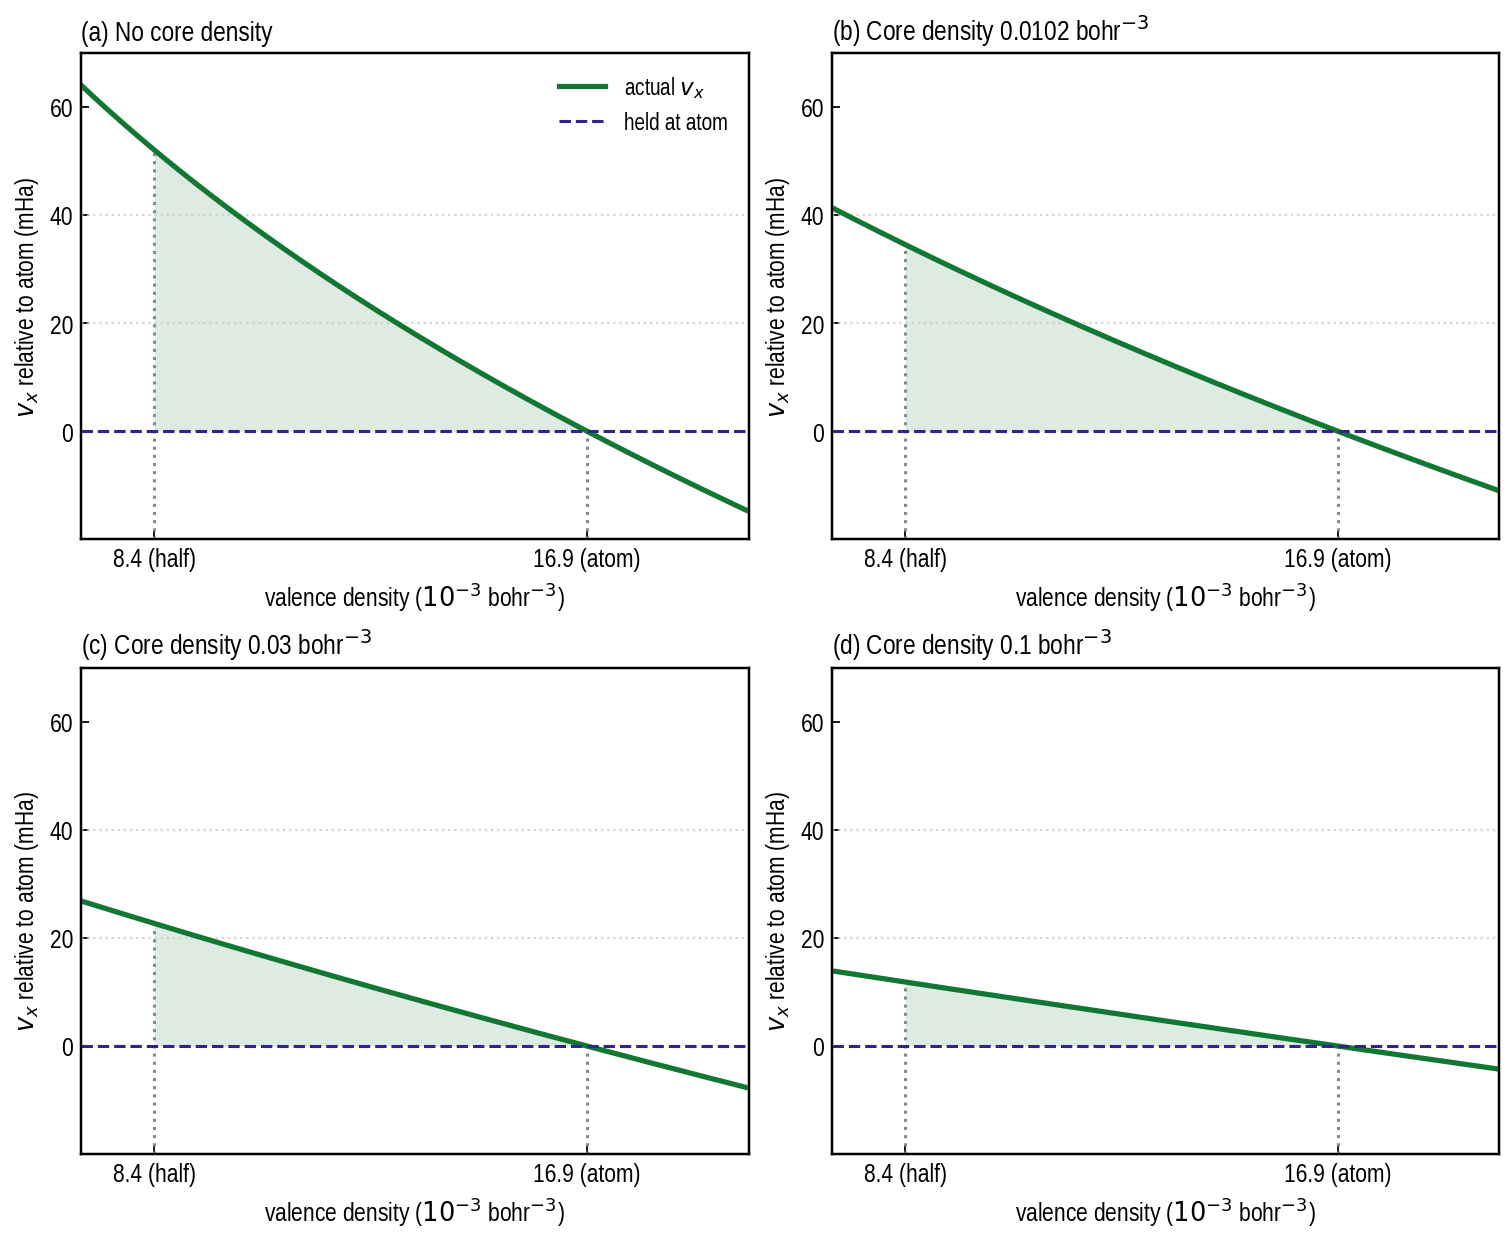

A **nonlinear core correction** adds a partial core density to the valence density when a pseudopotential's exchange-correlation energy is evaluated. It matters because the local exchange potential, $v_x\propto -n^{1/3}$, responds less to a valence change when the total density $n$ is larger.

The example is a uniform-density model of zinc: the valence density marked "atom" is the 4s average within 2.2 bohr of the nucleus, and halving it mimics removing one 4s electron. The dashed line keeps $v_x$ at its atomic value, which makes the exchange energy linear in the valence density. The shaded area gives, per unit volume, how far the actual exchange energy falls below this linear estimate. Building the pseudopotential subtracts the atom's $v_x$, computed with the same core, so the linear part cancels and this remainder is left.

Multiplied by the sphere's volume, 44.6 bohr³, the area becomes an energy and its base 0.376 electrons. For a triangle of height $h$, read at the left dotted line,

$$\Delta E_x\approx-\tfrac12(0.376)\,h .$$

In (d), $h\approx12$ mHa gives $-2.3$ mHa. In (a), the same reading gives the value without a core, overstated because the curve sags below a straight chord. Allowing for the sag, the panels differ by about 7 mHa: the model's exchange error on ionization if a core of 0.1 bohr⁻³ is omitted throughout.